Dear Clara,

A line fitted to etch depth against cycle number can miss the origin although every cycle etches, the first included. The six problems below derive this lag for a two-step cycle, then find it in a quartz crystal microbalance (QCM) record of ZrO2 etching after a temperature step.

## Problem 1. One cycle as a map

Divide the surface into many patches of equal area. Each patch carries on top either unmodified oxide or one modified layer. The modification step converts a fraction $a$ of the unmodified patches. The removal step strips a fraction $b$ of the modified patches, and each stripped patch exposes unmodified oxide. Let $0<a\le 1$ and $0<b\le 1$, with the same values in every cycle: this is the premise of no nucleation barrier. Stripping all patches once would lower the surface by a depth $d$ of oxide.

Let $\theta_n$ be the modified fraction at the end of cycle $n$, and $\varphi_n$ the modified fraction between its two steps. Find the map from $\theta_{n-1}$ to $\theta_n$ and the etch per cycle $E_n$.

**Solution.** Before cycle $n$ the unmodified fraction is $1-\theta_{n-1}$, and a part $a$ of it is converted:

$$\varphi_n=\theta_{n-1}+a(1-\theta_{n-1})=a+(1-a)\theta_{n-1}.$$

Removal leaves the part $1-b$ of the modified patches:

$$\theta_n=(1-b)\varphi_n=a(1-b)+r\,\theta_{n-1},\qquad r=(1-a)(1-b).$$

The stripped fraction is $b\varphi_n$, so

$$E_n=d\,b\,\varphi_n .$$

The factor $r$ is the memory of the cycle. If two surfaces start with different modified fractions, the modification step multiplies their difference by $1-a$, and the removal step multiplies it by $1-b$. Since both factors lie below 1, $0\le r<1$.

## Problem 2. The transient from a clean surface

The first cycle starts on a surface without modified patches, $\theta_0=0$. Find $E_n$ for every $n\ge1$.

**Solution.** Insert $\theta_n=(1-b)\varphi_n$ into the expression for the next cycle:

$$\varphi_{n+1}=a+r\,\varphi_n .$$

The steady value satisfies $\varphi_*=a+r\varphi_*$, which gives $\varphi_*=a/(1-r)$. Subtracting the two equations shows that the deficit shrinks geometrically:

$$\varphi_*-\varphi_{n+1}=r\,(\varphi_*-\varphi_n).$$

The clean start has $\varphi_1=a=(1-r)\varphi_*$, so its first deficit is $r\varphi_*$. After $n-1$ further cycles the deficit is $r^n\varphi_*$, and

$$E_n=E_{ss}\,(1-r^n),\qquad E_{ss}=\frac{d\,ab}{1-r}=\frac{d}{1/a+1/b-1}.$$

The first cycle thus etches $E_1=(1-r)E_{ss}=d\,ab$. Later cycles etch more when $r>0$, because they inherit modified patches that earlier removal steps left behind. If either step is complete, $r=0$ and the first cycle already etches the steady amount.

## Problem 3. Where the line meets the axis

Plot the total depth $D_N=E_1+\dots+E_N$ against the number $N$ of completed cycles, with $D_0=0$. Find the value of $N$ at which the late straight line extrapolates to zero depth.

**Solution.** The geometric sum gives

$$D_N=E_{ss}\left[N-\sum_{n=1}^{N}r^n\right]=E_{ss}\left[N-\frac{r(1-r^N)}{1-r}\right].$$

As $N$ grows, $r^N\to0$ and the depth approaches the line $E_{ss}(N-\lambda)$ with

$$\boxed{\lambda=\frac{r}{1-r}}$$

This $\lambda$ is the apparent cycle lag. It counts the etching missing from the early cycles in units of one steady cycle. No cycle is idle, since $E_1=d\,ab>0$.

A real barrier that blocked both steps for $j$ whole cycles would replace $D_N$ by $D_{N-j}$ for $N\ge j$. The line would then meet the axis at $j+\lambda$. The intercept alone therefore cannot separate a barrier from the geometric transient. The first cycle helps: in this model $E_{ss}/E_1-1=r/(1-r)=\lambda$, so the lag can be predicted from two single cycles and compared with the intercept.

## Problem 4. A surface that is not clean

A temperature step may interrupt a run that has already left modified patches on the surface. Let the first cycle after the step start with a modified fraction $\theta_0$, and let $a$ and $b$ be the fractions at the new temperature. Find the lag.

**Solution.** The steady state and the factor $r$ depend on $a$ and $b$ alone, so they stay as in Problem 2. The first deficit changes, because now $\varphi_1=a+(1-a)\theta_0$:

$$\varphi_*-\varphi_1=\frac{a\,r}{1-r}-(1-a)\theta_0 .$$

The deficit in cycle $n$ is this value times $r^{n-1}$. Summing over $N$ cycles multiplies it by $(1-r^N)/(1-r)$. Dividing by $\varphi_*=a/(1-r)$ expresses the missing depth in steady cycles:

$$D_N=E_{ss}\left[N-\lambda_0(1-r^N)\right],\qquad \lambda_0=\frac{r}{1-r}-\frac{1-a}{a}\,\theta_0 .$$

For $\theta_0=0$ the lag of Problem 3 returns. The steady modified fraction at the end of a cycle is

$$\theta_*=(1-b)\varphi_*=\frac{a(1-b)}{1-r}.$$

Setting $\theta_0=\theta_*$ gives $\lambda_0=0$: a surface already in the new steady state shows no transient. For $a<1$, a larger inherited fraction, $\theta_0>\theta_*$, makes $\lambda_0$ negative. The first cycles then etch more than the steady amount, and the line meets the axis at a negative cycle number.

## Problem 5. What the crystal weighs

The QCM reports mass, and a modified layer has a different mass from the oxide it replaces. Let one full layer of oxide have the areal mass $\mu$, and let the modified layer made from it have the mass $(1+\delta)\mu$. Removal takes away the whole modified layer of a stripped patch. Readings are taken after each purge, with no other adsorbed material, at constant temperature. Find the lag in two records: the summed mass drops of the removal steps, and the net mass loss at the ends of cycles.

**Solution.** The modification step of cycle $n$ gives a mass gain $G_n$, and the removal step gives a mass drop $F_n$, both counted positive:

$$G_n=\mu\,\delta\,a(1-\theta_{n-1}),\qquad F_n=\mu(1+\delta)\,b\,\varphi_n .$$

The drop is proportional to $E_n=d\,b\,\varphi_n$ with the same factor in every cycle. The summed drops therefore have the lag of the depth, $\lambda_0$, and for a clean start $\lambda$.

The net loss is $L_N=\sum_{n=1}^{N}(F_n-G_n)$. By the map of Problem 1, $a(1-\theta_{n-1})=\theta_n-\theta_{n-1}+b\varphi_n$. Inserting this, the terms $\delta b\varphi_n$ cancel and the differences of $\theta$ telescope:

$$L_N=\mu\left[\frac{D_N}{d}-\delta\,(\theta_N-\theta_0)\right].$$

At late cycles $\theta_N\to\theta_*$, and the slope is $\mu E_{ss}/d=\mu\,ab/(1-r)$. The net-loss line thus meets the axis at

$$\lambda_L=\lambda_0+\delta\,\frac{(1-r)(\theta_*-\theta_0)}{ab}.$$

For a clean start this becomes

$$\lambda_L=\frac{r}{1-r}+\delta\,\frac{1-b}{b}.$$

The second term is the extra mass of the modified material that stays on the surface. It delays the net mass loss without delaying the etching.

If the frequency shift is proportional to the mass change, as in the Sauerbrey relation for a thin, rigid, uniform film, both lags can be read directly from frequencies. The proportionality constant cancels between the total and the slope.

## Problem 6. The ZrO2 record after a temperature step

Model the modified layer as ZrF4, an assumed composition, with one ZrF4 unit for each converted ZrO2 unit. After the temperature step, removal reactant is dosed at the new temperature until no modified layer remains. The temperature has settled, and the mass zero is set there. Cycling then begins with the modification step. The following readings are made up for this exercise:

| Reading | Areal mass (ng/cm²) |
|---|---|
| gain in the first modification step, $G_1$ | 10.7 |
| drop in the first removal step, $F_1$ | 16.3 |
| drop in removal step 12, taken as $F_{ss}$ | 28.1 |
| sum of the first 12 drops | 317 |

**(a)** Find the lag in two ways. **(b)** Find $a$ and $b$, and the lag of the net mass loss. **(c)** Suppose instead that cycling resumes after the temperature step without clearing the surface. Take assumed fractions $a'=$ 0.2 and $b'=$ 0.2 at the old temperature, where the run had reached its steady state. The modified layer survives the temperature step unchanged. What are the lags now?

**Solution (a).** The surface is clean, so $F_1=(1-r)F_{ss}$ and

$$r=1-\frac{F_1}{F_{ss}},\qquad \lambda=\frac{F_{ss}}{F_1}-1 .$$

The readings give $r=$ 0.420 and $\lambda=$ 0.724 cycles. With this $r$, the drop in cycle 12 still lies below the steady drop by the fraction $r^{n}=$ 3.0 × 10⁻⁵. In mass this is less than half a unit in the last digit of the reading, so taking it as $F_{ss}$ is consistent.

The summed drops give the lag a second time. The line with slope $F_{ss}$ through the last point meets the axis at 12 minus the ratio of the sum to $F_{ss}$, which is 0.719 cycles. The two values differ by 0.0051 cycles. Rounding the sum to whole ng/cm² alone permits a shift of 0.018 cycles. The geometric transient accounts for the intercept, and the readings call for no additional dead time.

**Solution (b).** The factor $r$ is symmetric in $a$ and $b$, so the drops alone cannot tell which step is less complete. The first gain breaks the symmetry. On the clean surface $G_1=\mu\delta a$ and $F_1=\mu(1+\delta)ab$, hence

$$b=\frac{\delta}{1+\delta}\,\frac{F_1}{G_1},\qquad a=1-\frac{r}{1-b},\qquad \mu=\frac{G_1}{\delta a}.$$

The atomic masses 91.224 amu for Zr, 15.999 amu for O and 18.998 amu for F give

$$\delta=\frac{m_{\mathrm{Zr}}+4m_{\mathrm F}}{m_{\mathrm{Zr}}+2m_{\mathrm O}}-1,$$

that is, $\delta=$ 0.357. It follows that $b=$ 0.401, $a=$ 0.299 and $\mu=$ 100 ng/cm².

The net mass loss then has the lag $\lambda_L=$ 1.26 cycles, of which 0.534 cycles come from the retained fluoride. If you took $\lambda_L$ for $r/(1-r)$, you would infer $r=\lambda_L/(1+\lambda_L)=$ 0.557 instead of 0.420. To obtain the etch lag, sum the removal drops.

**Solution (c).** The old steady state leaves the modified fraction

$$\theta_0=\frac{a'(1-b')}{1-(1-a')(1-b')},$$

which is 0.444. The steady fraction at the new temperature is $\theta_*=$ 0.309. The surface starts with more modified material than the new cycle retains, so Problem 4 predicts a negative lag. With $a$, $b$ and $\mu$ from part (b), the formulas of Problems 4 and 5 give the second row:

| Start after the temperature step | Lag of summed drops (cycles) | Lag of net mass loss (cycles) |
|---|---|---|
| surface cleared | 0.724 | 1.26 |
| surface not cleared | −0.317 | −0.551 |

The first drop shows the same reversal. On the uncleared surface it is

$$F_1=\mu(1+\delta)\,b\,[a+(1-a)\theta_0],$$

or 33.3 ng/cm², above the steady drop of 28.1 ng/cm². On the cleared surface it was 16.3 ng/cm², below the steady drop. The conversion fractions at the new temperature are the same in both rows: the history of the surface alone changes the sign of the lag. In this model, the formula $r/(1-r)$ therefore gives the lag of the summed removal drops when the surface has been cleared before the first counted cycle.

$N$, the number of completed cycles, runs along the horizontal axis, and the points give the total depth $D_N$ in units of $E_{ss}$ for both starts, with $a=$ 0.299 and $b=$ 0.401 held fixed. Both records begin at zero depth, but their late lines, extended backwards, meet the axis on opposite sides of the origin, at 0.724 cycles for the cleared surface and −0.317 cycles for the uncleared one.

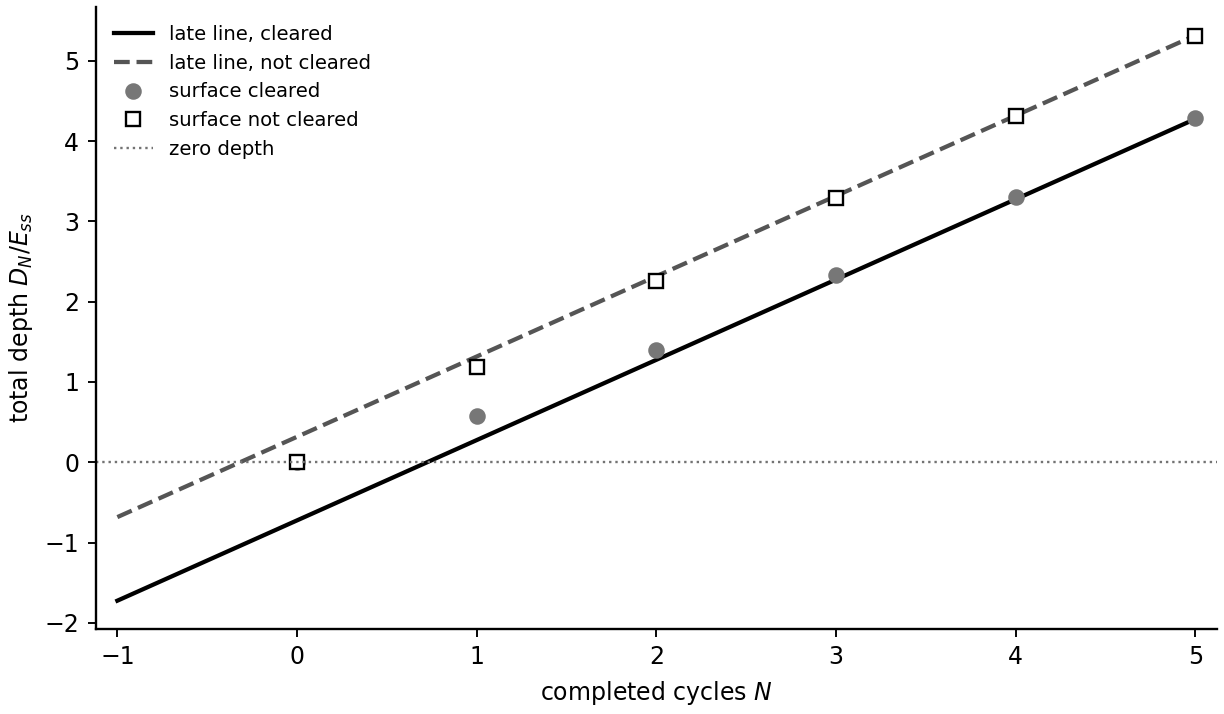

Yours,

Martin